# Appendix: The Longuet-Higgins sign change and its application to H₃

**Premises and conventions.** The Hamiltonian $H(\mathbf R)$ is a real symmetric matrix in a fixed orthonormal basis and depends continuously on parameters $\mathbf R$. Its eigenvalues are numbered in ascending order, and one of them, $E(\mathbf R)$, is followed. Where $E$ is simple (nondegenerate), its projector $P(\mathbf R)$ is real and as smooth as $H$, by the perturbation theory of an isolated eigenvalue. A loop is a path $\mathbf R(t)$, $0\le t\le1$, with $\mathbf R(1)=\mathbf R(0)$, on which $E$ is simple.

Where a Berry phase is computed, $H$ is taken to be smooth in $t$. For a normalised eigenvector $\psi(t)$ with $\psi(1)=\psi(0)$,

$$\gamma=i\int_0^1\langle\psi|\partial_t\psi\rangle\,dt \pmod{2\pi}. \tag{1}$$

By the adiabatic theorem, in the limit of slow traversal a state prepared in this level returns multiplied by $e^{i\gamma}$ and by the dynamical factor $\exp(-i\int E\,d\tau/\hbar)$, where $\tau$ is the time.

## Problem 1. Two possible phases

Show that a real unit eigenvector $u(t)$, followed continuously around a loop, returns as $u(1)=s\,u(0)$ with $s=\pm1$, and find $\gamma$.

**Solution.** The real matrix $H-E$ has a one-dimensional kernel, which contains two real unit vectors, $\pm u$. Near any $t_0$ the vector $P(t)u(t_0)/\|P(t)u(t_0)\|$ is a continuous real choice. Finitely many such neighbourhoods cover $[0,1]$, and matching signs from one to the next gives a continuous $u(t)$. The scalar product of two continuous choices is continuous and equals $\pm1$, so it is constant: $u(t)$ is unique up to an overall sign. Since $H$ is the same at both ends, $u(1)=s\,u(0)$, and $s$ does not depend on that overall sign.

Differentiating $u^Tu=1$ gives $u^T\partial_tu=0$. A single-valued eigenvector has the form $\psi=e^{i\eta(t)}u$ with $s\,e^{i[\eta(1)-\eta(0)]}=1$. The integrand of (1), including the factor $i$, is then $-\partial_t\eta$, so $\gamma=\eta(0)-\eta(1)$ and

$$e^{i\gamma}=s. \tag{2}$$

Thus $\gamma=0$ if the real eigenvector returns as itself, and $\gamma=\pi$ if it returns as its negative.

## Problem 2. The two-level cone

Find $s$ for a general real symmetric $2\times2$ matrix,

$$H=E_0+a\sigma_z+b\sigma_x=E_0+\rho\begin{pmatrix}\cos\phi&\sin\phi\\ \sin\phi&-\cos\phi\end{pmatrix},$$

where $\sigma_z$ and $\sigma_x$ are Pauli matrices and $z=a+ib=\rho e^{i\phi}$ with $\rho\ge0$.

**Solution.** The addition theorems for sine and cosine show that

$$u_+=\begin{pmatrix}\cos(\phi/2)\\ \sin(\phi/2)\end{pmatrix},\qquad u_-=\begin{pmatrix}-\sin(\phi/2)\\ \cos(\phi/2)\end{pmatrix} \tag{3}$$

are eigenvectors with $E_\pm=E_0\pm\rho$. Over the $(a,b)$ plane the energies $E_\pm-E_0$ form a double cone with its apex at $z=0$. On a loop that avoids the apex, the continuously followed angle $\phi$ changes by $2\pi w$, with the integer winding number

$$w=\frac1{2\pi}\oint\frac{a\,db-b\,da}{a^2+b^2}.$$

The half angle in (3) changes by $\pi w$, so for both levels

$$s=(-1)^w. \tag{4}$$

The same result follows from (1): the single-valued vectors $\psi_\pm=e^{i\phi/2}u_\pm$ have $i\langle\psi_\pm|\partial_\phi\psi_\pm\rangle=-1/2$, whence $\gamma=-\pi w$. One turn around the apex reverses the eigenvector and gives $\gamma=\pi$ modulo $2\pi$.

## Problem 3. The sign from a finite set of points

Choose points $0=t_0<t_1<\dots<t_N=1$ such that $u(t_j)^Tu(t)\ne0$ throughout each interval $t_j\le t\le t_{j+1}$. Let $v_j$ be real unit eigenvectors at these points, with arbitrary signs except that $v_N=v_0$, and let $P_j=v_jv_j^T$. Show that $s$ is the sign of

$$W=\prod_{j=0}^{N-1}v_j^Tv_{j+1}=\operatorname{tr}\,(P_0P_1\cdots P_{N-1}). \tag{5}$$

**Solution.** Each $v_j$ occurs twice in the product, so $W$ is independent of the signs chosen. Take $v_j=u(t_j)$ for $j<N$, so that $v_N=u(0)=s\,u(1)$. On each interval the overlap $u(t_j)^Tu(t)$ starts at 1, is continuous and does not vanish, so it stays positive. Hence $W$ is $s$ times a product of positive numbers.

For the cone of Problem 2, $N\ge3$ equal steps in $\phi$ over one turn give $W=-\cos^N(\pi/N)$. For three steps this is $-1/8$.

## Problem 4. A sign change forces a degeneracy

A surface spanning a loop is a continuous image of a compact triangulated surface whose boundary is a single circle, mapped onto the loop. A contractible loop has such a surface, namely the disc swept out by its contraction.

(a) Prove the Longuet-Higgins theorem: if $s=-1$, then $E$ is degenerate somewhere on every spanning surface on which $H$ is real, symmetric and continuous.

(b) Show that $s$ survives a continuous real symmetric perturbation $V(\mathbf R)$ whose operator norm, at each point of the loop, is less than half the distance from $E$ to the nearest other eigenvalue.

(c) Decide whether $s=+1$ excludes a degeneracy.

**Solution.** (a) Suppose that $E$ is simple on the whole surface. Then $P$ is continuous on a compact set and therefore uniformly continuous. Eigenvectors $v$ and $v'$ at two points obey $(v^Tv')^2=\operatorname{tr}(PP')$, so the triangulation can be refined until no two eigenvectors belonging to the same triangle are orthogonal.

Fix a real unit eigenvector at every vertex. If $v$ belongs to one corner of a triangle, $P(\mathbf R)v/\|P(\mathbf R)v\|$ is a continuous, single-valued real eigenvector on that triangle. Its perimeter therefore has $s=+1$, and by Problem 3 the product $W_\triangle$ of its three edge overlaps is positive. In the product over all triangles each interior edge occurs twice and each boundary edge once:

$$\prod_\triangle W_\triangle=W_{\rm loop}\prod_{\text{interior edges }ij}(v_i^Tv_j)^2 .$$

It follows that $W_{\rm loop}>0$ and $s=+1$, contrary to the premise. So $E$ meets a neighbouring level somewhere on the surface.

(b) By Weyl's inequality, each ordered eigenvalue of $H+\lambda V$, $0\le\lambda\le1$, differs from that of $H$ by at most $\|V\|$. The level therefore stays simple on the loop. Its projector is uniformly continuous in $(\lambda,t)$, so one set of points $t_j$ meets the condition of Problem 3 for all $\lambda$. The trace (5) is then continuous in $\lambda$ and nonzero, and it keeps its sign. If $s=-1$, part (a) applies to $H+V$ on every spanning surface over which $V$ is continuous, real and symmetric.

(c) It does not. For $z=(R_1+iR_2)^2$ the levels meet at the origin of the $(R_1,R_2)$ plane, but a circle around it has $w=2$ and $s=+1$.

## Problem 5. An exchange model of H₃

Three labelled, fixed protons form a triangle, with $r_k$ the side opposite atom $k$. Each atom carries one electron, and the spin states of the three electrons are treated as a fixed basis. The model Hamiltonian is

$$H=Q+\sum_{k=1}^3K_kT_k,\qquad K_k=K_0\,e^{-\beta(r_k-r_0)} .$$

Here $T_k$ exchanges the spins on the two atoms other than $k$, $Q$ is a smooth scalar function of the geometry, $r_0$ is a reference length, and $K_0>0$ and $\beta>0$ are assumed parameters. Reduce $H$ to the form of Problem 2 and locate the degeneracies of the lowest level.

**Solution.** In the sector of spin projection $1/2$, let $|k\rangle$ have spin down on atom $k$ and spin up on the others. The operator $T_k$ leaves $|k\rangle$ unchanged and swaps the other two states, so

$$H=Q+\begin{pmatrix}K_1&K_3&K_2\\K_3&K_2&K_1\\K_2&K_1&K_3\end{pmatrix}.$$

The symmetric vector $(1,1,1)/\sqrt3$ is the quartet state, with energy $Q+K_1+K_2+K_3$. The two doublet states span its orthogonal complement, with basis

$$e_1=\frac{(1,1,-2)}{\sqrt6},\qquad e_2=\frac{(1,-1,0)}{\sqrt2}.$$

In this basis $H=Q+a\sigma_z+b\sigma_x$, with $a=K_3-\tfrac12(K_1+K_2)$ and $b=\tfrac{\sqrt3}{2}(K_1-K_2)$. Writing $\alpha_k=2\pi k/3$,

$$z=\sum_kK_ke^{i\alpha_k},\qquad \rho^2=\tfrac12\left[(K_1-K_2)^2+(K_2-K_3)^2+(K_3-K_1)^2\right]. \tag{6}$$

The doublet energies are $Q\pm\rho$. The quartet lies above both, because

$$(K_1+K_2+K_3)^2-\rho^2=3(K_1K_2+K_2K_3+K_3K_1)>0 .$$

The lowest level is thus separated from the next by $2\rho$. It is degenerate if and only if the three $K_k$ are equal, which for a strictly decreasing exponential means that the triangle is equilateral.

## Problem 6. Circuits around the equilateral geometry

Describe the triangles of perimeter $3r_0$ by coordinates $(X,Y)=q(\cos\theta,\sin\theta)$, with

$$r_k=r_0-q\,c_k,\qquad c_k=\cos(\theta-\alpha_k).$$

The restriction $q<r_0/2$ ensures the triangle inequalities. Find $s$ for any loop in this disc that avoids $q=0$, and follow the ground state around a circle of constant $q$.

**Solution.** Put $x=\beta q$, so that $K_k=K_0e^{xc_k}$. The required sums are

$$\sum_ke^{i\alpha_k}=0,\quad \sum_kc_k=0,\quad \sum_kc_k^2=\tfrac32,\quad \sum_kc_ke^{i\alpha_k}=\tfrac32e^{i\theta}.$$

Expanding (6) gives $z=\tfrac32K_0\,x\,e^{i\theta}+O(x^2)$. The doublets separate linearly in every direction of the $(X,Y)$ plane, so the intersection is conical.

At finite $x$, the mean value theorem gives $(e^{xc}-1)c\ge xe^{-x}c^2$ for $|c|\le1$. Therefore

$$\rho\ge\operatorname{Re}\,(ze^{-i\theta})=K_0\sum_k(e^{xc_k}-1)c_k\ge\tfrac32K_0\,x\,e^{-x}>0. \tag{7}$$

The continuous angle $\phi$ can thus be chosen with $|\phi-\theta|<\pi/2$ along the whole loop. Both angles change by multiples of $2\pi$, so their changes are equal. Hence $w$ is the number of turns that the loop makes around the equilateral point, and (4) gives $s$.

At $\theta=\alpha_k$, side $k$ is the shortest and the other two are equal. Then $z=K_0(e^x-e^{-x/2})e^{i\theta}$, so $\phi=\theta$. By (3), the ground state $u_-=-\sin(\phi/2)\,e_1+\cos(\phi/2)\,e_2$ passes through the following vectors.

| $\theta$ | Closest atoms | $\sqrt2\,u_-$ in the basis $\lvert k\rangle$ |
|---|---|---|
| $0$ | 1, 2 | $(1,-1,0)$ |
| $2\pi/3$ | 2, 3 | $(0,-1,1)$ |
| $4\pi/3$ | 3, 1 | $(-1,0,1)$ |
| $2\pi$ | 1, 2 | $(-1,1,0)$ |

Each is a spin singlet on the closest pair, with spin up on the third atom. The singlet moves once around the triangle and returns with the opposite sign. The first three vectors give $W=-1/8$, as in Problem 3.

## Problem 7. The sign change in the H₃ model

Take $r_0$ = 1.0 Å and the assumed values $K_0$ = 2.0 eV and $\beta$ = 2.0 Å⁻¹. Consider circles of radius $q_0$ = 0.15 Å centred at $(X,Y)=(d,0)$.

(a) Find the doublet gap at $\theta=0$ and $\theta=\pi$ on the circle with $d=0$.

(b) Find $W$ and $\gamma$ for $d$ = 0, 0.10 Å and 0.30 Å.

(c) Add the perturbation $V=\delta\,T_3$, with an assumed $\delta$ = 0.20 eV, which breaks the threefold symmetry. Does the intersection survive?

(d) Find the condition that the sign change imposes on the nuclear motion around the centred circle.

**Solution.** (a) Here $x=\beta q_0$ = 0.300. From (6), the model's gap $2\rho$ is $2K_0(e^x-e^{-x/2})$ = 1.96 eV at $\theta=0$, and $2K_0(e^{x/2}-e^{-x})$ = 1.68 eV at $\theta=\pi$.

(b) Evaluate (5) with the vectors $u_-$ at twelve points on each circle, placed at angles $(2j+1)\pi/12$, $j=0,\dots,11$, about its centre. The winding number follows from Problem 6, and $\gamma$ from (2) and (4).

| $d$ (Å) | Encloses the equilateral point | $w$ | $W$ | $\gamma$ |
|---|---|---|---|---|
| 0 | yes | 1 | −0.654 | $\pi$ |
| 0.10 | yes | 1 | −0.546 | $\pi$ |
| 0.30 | no | 0 | 0.962 | $0$ |

In each case the sign of $W$ equals $(-1)^w$.

(c) On the centred circle, (7) shows that half the gap is at least 0.667 eV. This exceeds $\|V\|=\delta$, so by Problem 4 the ground state still changes sign and a degeneracy remains inside the circle. To locate it, replace $K_3$ by $K_3+\delta$ in (6). The condition $K_1=K_2$ gives $Y=0$, and $K_3+\delta=K_1$ becomes

$$K_0\left(e^{\beta X}-e^{-\beta X/2}\right)+\delta=0 .$$

The left side increases strictly with $X$, and its root is $X$ = −0.0339 Å. The intersection has moved to an isosceles triangle within the circle.

The plot compares the doublet energies of $H$ with those of $H+V$ along the diameter $Y=0$ of the centred circle, for $K_0$ = 2.0 eV, $\beta$ = 2.0 Å⁻¹ and $\delta$ = 0.20 eV. On this line $b=0$, so $e_1$ and $e_2$ are eigenvectors, and $V$ raises the first by $\delta$ and lowers the second by $\delta$. The perturbation opens no gap but moves the crossing from $X=0$ to $X$ = −0.0339 Å; in both cases the ground state is $e_1$ to the left of the crossing and $e_2$ to the right.

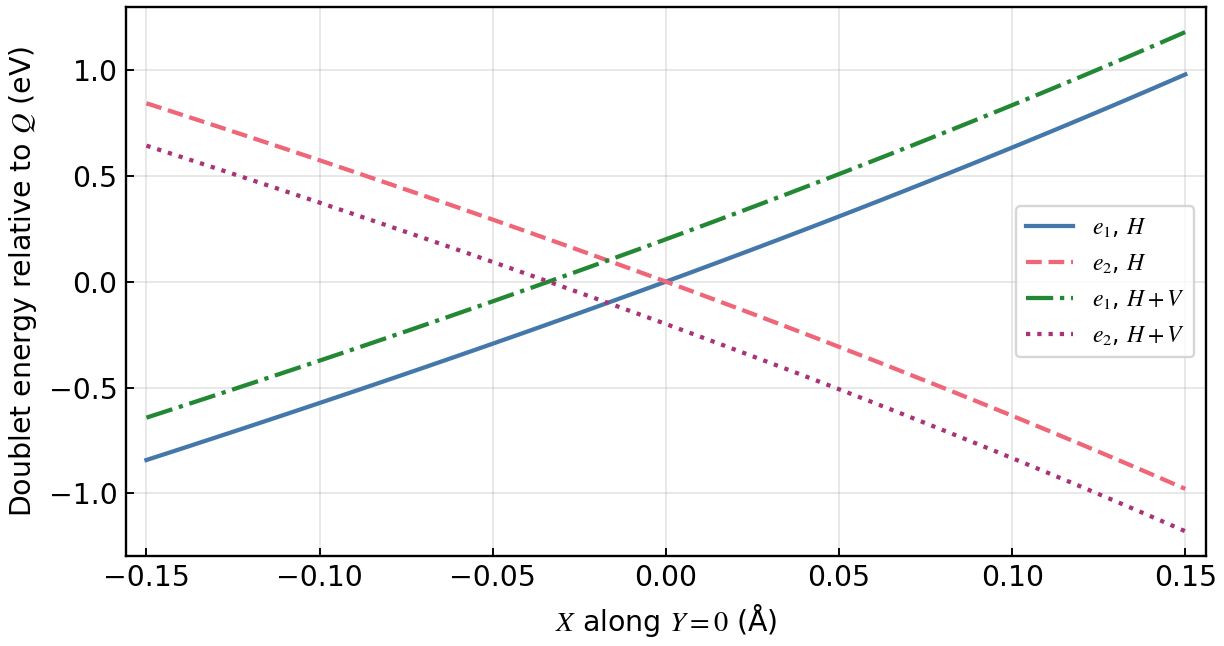

(d) Let the Born–Oppenheimer product $F(\theta)\,u_-(\theta)$, with nuclear factor $F$, be single-valued on the circle. Since $u_-(\theta+2\pi)=-u_-(\theta)$, the nuclear factor must obey

$$F(\theta+2\pi)=-F(\theta).$$

Then $e^{-i\theta/2}F$ is periodic, and its Fourier series shows that $F$ is a superposition of $e^{im\theta}$ with $m=\pm\tfrac12,\pm\tfrac32,\dots$ One circuit around the equilateral intersection of the H₃ model therefore reverses the real electronic ground state, gives the Berry phase $\pi$, and restricts the Fourier components $e^{im\theta}$ of the nuclear factor to half-odd-integer $m$.